Spin-orbit constant from the electron configuration: limits and scaling for a model of CO a ³Π

1. Premises

I want the constant A in the fine-structure energy AΛΣ of a diatomic molecule, and the parameter ranges in which this one constant describes the levels. Λ and Σ are the projections on the internuclear axis of the electronic orbital angular momentum L and of the spin S, and Ω = Λ + Σ. Angular momenta are in units of ħ. Energies are quoted as wavenumbers, E/hc, unless marked eV. I work with Λ > 0; reflection in a plane through the axis gives a second set of states with the same energies in this model.

I represent the a ³Π state of CO by closed shells, one σ electron and one electron in an antibonding π orbital, with the nuclei a fixed distance apart. This configuration is an assumption, as are all parameters except the masses, so the numbers below belong to the model. The spin-orbit operator is the one-electron sum

H_so = ∑ᵢ [ξ_C(r_iC) l_iC + ξ_O(r_iO) l_iO]·sᵢ,  (1)

where r_iC and l_iC are the distance and orbital angular momentum of electron i relative to the carbon nucleus, and likewise for oxygen. I leave out spin-spin and spin-rotation terms. I also leave out mixing with other configurations, apart from the one-electron problem of section 5.

2. The determinant rule

I write l·s = l_z s_z + ½(l₊s₋ + l₋s₊), with z along the axis. The last two terms flip a spin, so they have no diagonal element in a spin orbital of definite spin projection m = ±½. Both nuclei lie on the axis, so l_z is the same about either, with eigenvalue λ. The diagonal element of (1) in one spin orbital is therefore aλm, where a is the orbital average of ξ_C + ξ_O.

By the Slater-Condon rules, the expectation value in a determinant is the sum over its occupied spin orbitals. By the Wigner-Eckart theorem in spin space, the diagonal elements within a term of given S are proportional to Σ, so one component fixes A. For a term with nonzero Λ and S whose component Σ = S is a single determinant, I get in first order

AΛΣ = ∑ᵢ aᵢλᵢmᵢ.  (2)

A closed shell contributes zero because each of its orbitals holds both spins. A σ electron contributes zero because its λ is zero. With π₊ and π₋ for λ = +1 and −1, and arrows for m, the cases are:

Term       Determinant          ΛΣ    Sum     A
π¹ ²Π      π₊↑                  ½     a/2     a
π³ ²Π      π₊↑ π₊↓ π₋↑          ½     −a/2    −a
σπ ³Π      σ↑ π₊↑               1     a/2     a/2
σπ³ ³Π     σ↑ π₊↑ π₊↓ π₋↑       1     −a/2    −a/2
σπ² ²Δ     σ↑ π₊↑ π₊↓           1     0       0

The sign reverses for π³ because removing π₋↓, which has λm = +½, from a full shell leaves −½. The triplets carry a factor ½ because the σ electron doubles Σ and adds nothing to the sum. For my model, then, A = a/2, and the components Ω = 0, 1, 2 lie at −A, 0, +A.

3. Scales and dimensionless ratios

I write the π orbital as c_C p_C + c_O p_O, with real coefficients and one 2p function on each atom. I take the two functions as orthonormal and keep the one-centre integrals, those in which ξ and both functions belong to the same atom. With populations w_C = c_C² and w_O = c_O², whose sum is 1,

a = w_C ζ_C + w_O ζ_O,  (3)

where ζ is the average of ξ in the atom's 2p function.

For ζ I assume a Coulomb field of effective charge Z, with Zα ≪ 1. Here α is the fine-structure constant, E_h the hartree and a₀ the Bohr radius. The orbital energy scales as Z²E_h and the electron's speed as Zαc. Spin-orbit coupling is of second order in speed over c, so dimensional analysis gives ζ ∝ Z²E_h(Zα)².

The coefficient follows from the Pauli form ξ(r) = ½α²E_h Z(a₀/r)³. In the normalised radial function (Z/a₀)^(5/2) r exp(−Zr/2a₀)/√24, the mean of (a₀/r)³ is Z³/24, so

ζ = α²E_h Z⁴/48.  (4)

The assumed charges Z_C = 3.5 and Z_O = 5.0 give ζ_C = 36.5 cm⁻¹ and ζ_O = 152 cm⁻¹. I write ζ_m for their mean and Δζ = ζ_O − ζ_C for their difference.

Four more energies complete the model. The carbon 2p level lies above the oxygen level by an assumed δ = 3 eV. The two are coupled by a matrix element −t, with an assumed t = 4 eV. The σ and π electrons have an assumed exchange integral K = 1 eV. The rotational constant for reduced mass μ and bond length R is

B = ħ²/(2μR²) = ½E_h (mₑ/μ)(a₀/R)²,

with mₑ the electron mass. Given masses of 12 and 16 amu and an assumed R = 1.2 Å make B = 1.707 cm⁻¹.

Six energies leave five independent ratios. With G = √(δ² + 4t²), I choose

x = δ/(2t),  ρ = ζ_O/ζ_C,  g = Δζ/(2G),  η = A/K,  Y = A/B.

The first two set a/ζ_C, and g measures the spin-orbit distortion of the orbital. The ratios η and Y compare spin-orbit coupling with exchange and with rotation. Combining A = a/2 with (3) and (4),

Y = (α²/48)(μ/mₑ)(R/a₀)² (w_C Z_C⁴ + w_O Z_O⁴).  (5)

The small factor α² is offset by the mass ratio: α²μ/mₑ = 0.666. Since A contains no nuclear mass, isotopic substitution scales Y as μ. A carbon mass of 13 amu multiplies Y by 1.046.

4. Polarity: x and ρ

In the basis (p_C, p_O) the orbital Hamiltonian has diagonal elements +δ/2 and −δ/2 and off-diagonal element −t. Its eigenvalues are ±G/2. The upper, antibonding orbital has c_O/c_C = x − √(1 + x²), which gives

w_O = ½[1 − x/√(1 + x²)],
a = ζ_m − ½Δζ x/√(1 + x²).  (6)

For x ≥ 0 and Δζ > 0, a falls steadily from ζ_m to ζ_C as x grows. With my charges A is thus confined between 18.3 and 47.2 cm⁻¹. It is positive at every polarity, so Ω = 0 is the lowest component.

In the covalent limit, x ≪ 1, the binomial series gives

a = ζ_m − ½Δζ [x − x³/2 + O(x⁵)].

In the polar limit, x ≫ 1, the orbital retreats onto carbon:

a = ζ_C + Δζ [1/(4x²) − 3/(16x⁴) + O(x⁻⁶)].

The square root has branch points at x = ±i. The first series therefore converges for x < 1 and the second for x > 1, and I place the crossover of the populations at x = 1.

The crossover of the contributions to a depends on ρ as well. Equation (3) reads a = ζ_C(w_C + ρw_O), so carbon supplies the larger part for ρ < w_C/w_O and oxygen for ρ > w_C/w_O. Setting w_O/w_C = [√(1 + x²) − x]² equal to 1/ρ, I find equal contributions at

x* = ½(√ρ − 1/√ρ).  (7)

For large ρ this grows as ½(Z_O/Z_C)².

The model has x = 0.375, ρ = 4.16 and x* = 0.775. Equation (6) gives w_O = 0.324 and

a = 74.1 cm⁻¹,  A = 37.0 cm⁻¹.

The covalent series through x³ gives a = 74.2 cm⁻¹. Because 0 < x < x*, oxygen holds the smaller population and yet supplies the larger share of a, a fraction f = 0.667. From (3) and (4), the logarithmic derivatives of A with respect to Z_O and Z_C at fixed x are 4f = 2.67 and 4(1 − f) = 1.33.

5. Spin-orbit coupling against bonding: g

Equation (6) uses coefficients found without H_so. To lift that premise for one π electron, I add λmζ_C and λmζ_O to the diagonal of the orbital Hamiltonian. The upper eigenvalue becomes λmζ_m + ½√[(δ − λmΔζ)² + 4t²]. Its difference between λm = +½ and −½ is

a′ = ζ_m + ½√[(δ − Δζ/2)² + 4t²] − ½√[(δ + Δζ/2)² + 4t²].  (8)

The quantity a′ − ζ_m is odd in Δζ, so there is no second-order term. For g ≪ 1 the linear term reproduces (6), and the cubic term is the leading correction:

a′ = a + t²δΔζ³/(4G⁵) + …

For g ≫ 1, I expand the roots in inverse powers of Δζ:

a′ = ζ_m − δ + 8t²δ/Δζ² + …

In this limit the upper state sits on oxygen for λm = +½ and on carbon for λm = −½, so a single pair of populations no longer describes both. The branch points of (8) lie at Δζ/2 = ±δ ± 2it, whose modulus is G. The crossover is therefore at g = 1. The model has g = 8.39 × 10⁻⁴, and the cubic correction is 6.3 × 10⁻⁶ cm⁻¹, less than a millionth of a. I use (6) from here on.

6. Spin-orbit coupling against exchange: η

The terms l₊s₋ and l₋s₊ change the λ of one electron by one unit and so lead out of the σπ configuration. Within it, H_so is diagonal in the determinants. For Λ = 1, the states Ω = 2 and Ω = 0 are the single determinants σ↑π₊↑ and σ↓π₊↓. Measured from the triplet energy without H_so, they lie at +A and −A for any K.

There are two determinants with Ω = 1, namely σ↑π₊↓ and σ↓π₊↑, with spin-orbit energies −A and +A. Exchange adds K to each diagonal element and −K off the diagonal, which puts their sum, the triplet, at 0 and their difference, the singlet ¹Π, higher by twice K. In the triplet-singlet basis H_so is then an off-diagonal element of magnitude A. The eigenvalues are

E± = K ± √(K² + A²).  (9)

By the Hellmann-Feynman theorem, the singlet weight of the lower state is half the derivative of E₋ with respect to K:

w_S = ½[1 − 1/√(1 + η²)].

For η ≪ 1,

E₋ = −½A²/K + ⅛A⁴/K³ + …,  w_S = η²/4 + O(η⁴).

The equal spacing of the rule AΛΣ is the limit η → 0. Its leading correction lowers the middle component by a fraction η/2 of the spacing.

For η ≫ 1,

E₋ = −A + K − ½K²/A + …,  E₊ = A + K + ½K²/A + …

The four levels regroup into two pairs, Ω = 0 and 1 near −A, and Ω = 2 and 1 near +A. The pairs are separated by a, the splitting of a lone π electron, and each is split by K in leading order. The singlet weight tends to ½.

The branch points η = ±i put the crossover at η = 1. There the ratio of the upper triplet interval to the lower one is (A − E₋)/(E₋ + A) = 1 + √2. At every η the two intervals add to twice A, so half the separation of the outer components of the non-rotating model equals A whatever the singlet mixing.

The model has η = 0.00459. The Ω = 1 component is shifted by −0.0850 cm⁻¹ and has a singlet weight of 5.27 × 10⁻⁶.

7. Spin-orbit coupling against rotation: Y

I now take η → 0 and add the rigid rotor B(J − L − S)², where J is the total angular momentum. I drop the terms containing components of L perpendicular to the axis, which connect different electronic states or add a constant. With X = J(J + 1), the diagonal elements are

AΛΣ + B[X − Ω² + S(S + 1) − Σ²].

In the phase convention I adopt, the element joining (Ω, Σ) to (Ω + 1, Σ + 1) is

−B √[X − Ω(Ω + 1)] √[S(S + 1) − Σ(Σ + 1)].

I take J ≥ 2, so that all three components exist, and write the energy as E = B(X + 1 + ε). In the order Ω = 0, 1, 2, the values of ε are the eigenvalues of the matrix with rows

( −Y,  −√(2X),  0 )
( −√(2X),  0,  −√(2X − 4) )
( 0,  −√(2X − 4),  Y − 4 ).  (10)

Expanding the determinant gives the secular equation

(ε + 2)(ε² + 2ε − 4X) + 4Y(ε + 1) − Y²ε = 0.  (11)

For large Y at fixed J, which is Hund's case (a), I insert series in 1/Y and match powers. Labelled by Ω, the roots are

ε₀ = −Y − 2X/Y,
ε₁ = 4/Y − 8(X − 2)/Y²,
ε₂ = Y − 4 + 2(X − 2)/Y + 8(X − 2)/Y²,  (12)

each with a remainder of order Y⁻³. The coefficient of X in E is an effective rotational constant. Through order Y⁻² the three constants are B(1 − 2/Y), B(1 − 8/Y²) and B(1 + 2/Y + 8/Y²), and their mean is B. The model has Y = 21.7, for which these expressions give 1.55, 1.68 and 1.89 cm⁻¹. To leading order the Ω = 2 constant exceeds the Ω = 0 constant by 4B²/A.

For small Y, which is Hund's case (b), I start from Y = 0. The roots of (11) are then 2J, −2 and −2J − 2. They correspond to E = B[N(N + 1) − 1] with N = J + 1, J and J − 1, where N is the angular momentum apart from spin. Implicit differentiation of (11) with respect to Y gives the leading corrections:

N = J + 1:  ε = 2J − Y/(J + 1),
N = J:  ε = −2 − Y/X,
N = J − 1:  ε = −2J − 2 + Y/J,  (13)

each with a remainder of order Y². The three shifts add to zero, as the trace of (10) requires. The constant A that splits the components by ±A in case (a) here produces first-order shifts that fall as A/J or A/J².

8. The crossover in J

The off-diagonal elements of (10) grow with J, so the regime depends on J as well as on Y. To cover both limits I substitute ε = v − 4/3, which turns (11) into

v³ − pv + q = 0,
p = (Y − 2)² + (2J + 1)² − 11/3,
q = (4/3)[Y(Y − 1) − 2X − 4/9].  (14)

Both p and q are quadratic in Y and J. For J ≥ 2, p is positive and grows quadratically in every direction, so q/p stays bounded. Hence q/p^(3/2) tends to zero when either |Y| or J grows, and I expand in it. The middle root is v = q/p in leading order, and the outer roots are

v = ±√p − q/(2p) ∓ 3q²/(8p^(5/2)) + …

The spread W between the highest and lowest level of a given J is therefore

W = 2B√p − 3Bq²/(4p^(5/2)) + …  (15)

In p, the spin-orbit term (Y − 2)² and the rotational term (2J + 1)² add in quadrature. I define the crossover by their equality:

J* = ½(|Y − 2| − 1).  (16)

For Y ≫ 1 this is A/(2B) in leading order. By (5) it then scales as μR² times the population-weighted fourth power of the charges, and the rotational energy BJ*(J* + 1) tends to A²/(4B).

Well below the crossover, (12) gives W/B = 2(Y − 2) + 4(X − 1)/Y + … Well above it, q/p tends to −2/3, and both terms of (15) contribute to the leading correction:

W/B = 2(2J + 1) + Y(Y − 4)/(2J + 1) + …

The spin-orbit part of the spread thus decays as 1/J at fixed Y.

The model has J* = 9.3, between J = 9 and J = 10. The table compares the eigenvalues of (10) with (15) and with the two leading terms, all in cm⁻¹.

J     W from (10)    W from (15)    2B(Y − 2)    2B(2J + 1)
2     68.92    68.92    67.23    17.07
9     93.19    93.19    67.23    64.87
30    218.76    218.76    67.23    208.28

At J = 9 each leading term alone falls short of the spread by more than a quarter. Equation (15) agrees with the diagonalisation to better than one part in ten thousand in all three rows.

The spread bends from a nearly constant value into an almost linear rise around J* = 9.3, where the spin-orbit term 2B(Y − 2) and the rotational term 2B(2J + 1) cross. I plot (15) as a continuous function of J at fixed Y = 21.7 and B = 1.707 cm⁻¹, with the three diagonalisations of the table as points. The curve stays above both leading terms, lying close to the first at low J and approaching the second slowly at high J.

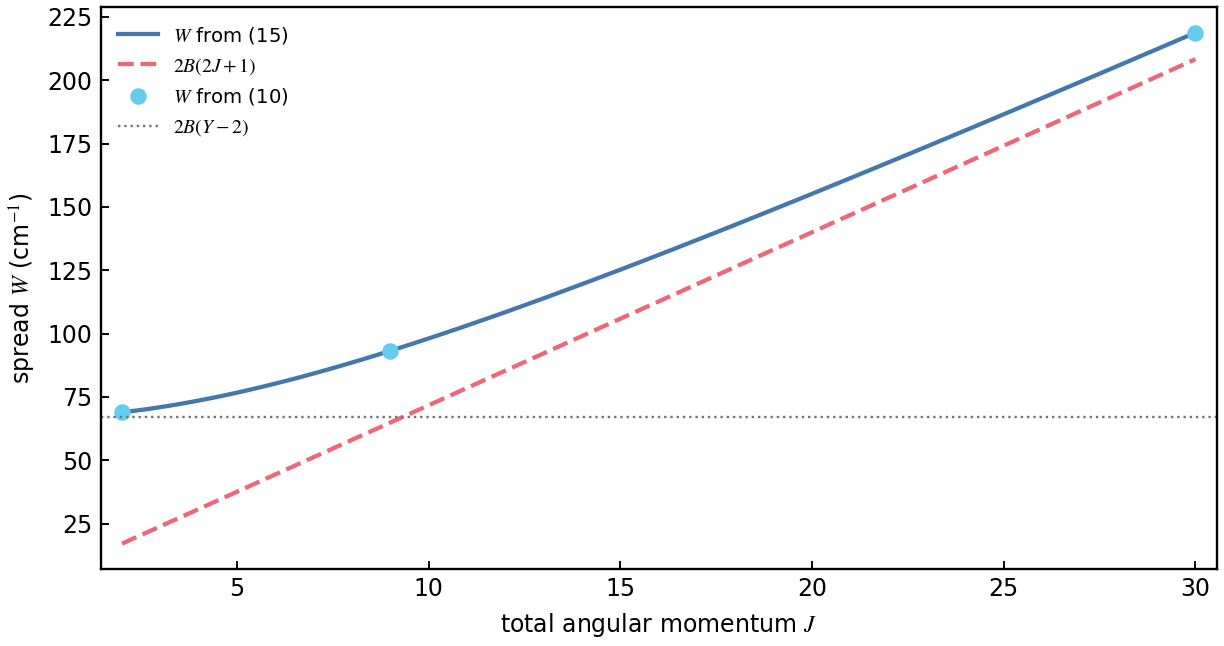

9. Rotational and singlet corrections together

Rotation and singlet mixing both disturb the equal spacing. I measure this by D, the energy of the middle level minus the mean of the outer two at the same J. The trace of (10) is −4, so rotation gives D = B(2 + 3ε₁/2). For large Y and small η at fixed J, I keep the leading term of ε₁ from (12) and add the leading shift from (9):

D = 2B + 6B²/A − ½A²/K + …  (17)

The second term falls with A and the third grows. In this order they cancel at

A_c = (12KB²)^(1/3).

For K ≫ B, this value satisfies B ≪ A_c ≪ K, so it lies where both expansions apply, provided 2J(J + 1) ≪ A_c/B. The model has A_c = 65.6 cm⁻¹, which is above its A.

To go beyond the leading terms, I add the singlet to (10) as a fourth state. It has diagonal element 2(K/B − 1) and is joined to the Ω = 1 triplet by an element of magnitude Y. At J = 2, diagonalisation gives D − 2B = 0.246 cm⁻¹ without the singlet and 0.167 cm⁻¹ with it. The change, −0.0788 cm⁻¹, is within a tenth of −½A²/K. The remainder is positive, so rotation outweighs singlet mixing at this J.

Finally I order the crossovers along one axis by multiplying both effective charges by a factor s at fixed δ, t, K and B. This multiplies A, Y, η and g by s⁴. The J = 2 levels pass their rotational crossover, Y = 7, at s = 0.754. The second and third terms of (17) cancel, leaving D = 2B in that order, at s = 1.15. The exchange crossover η = 1 comes at s = 3.84, where g = 0.183 is still below its own crossover. For the J = 2 levels, the pattern −A, 0, +A with A = a/2 is thus bounded by rotation at s = 0.754 and by exchange at s = 3.84, and the model of CO a ³Π, at s = 1, lies between them.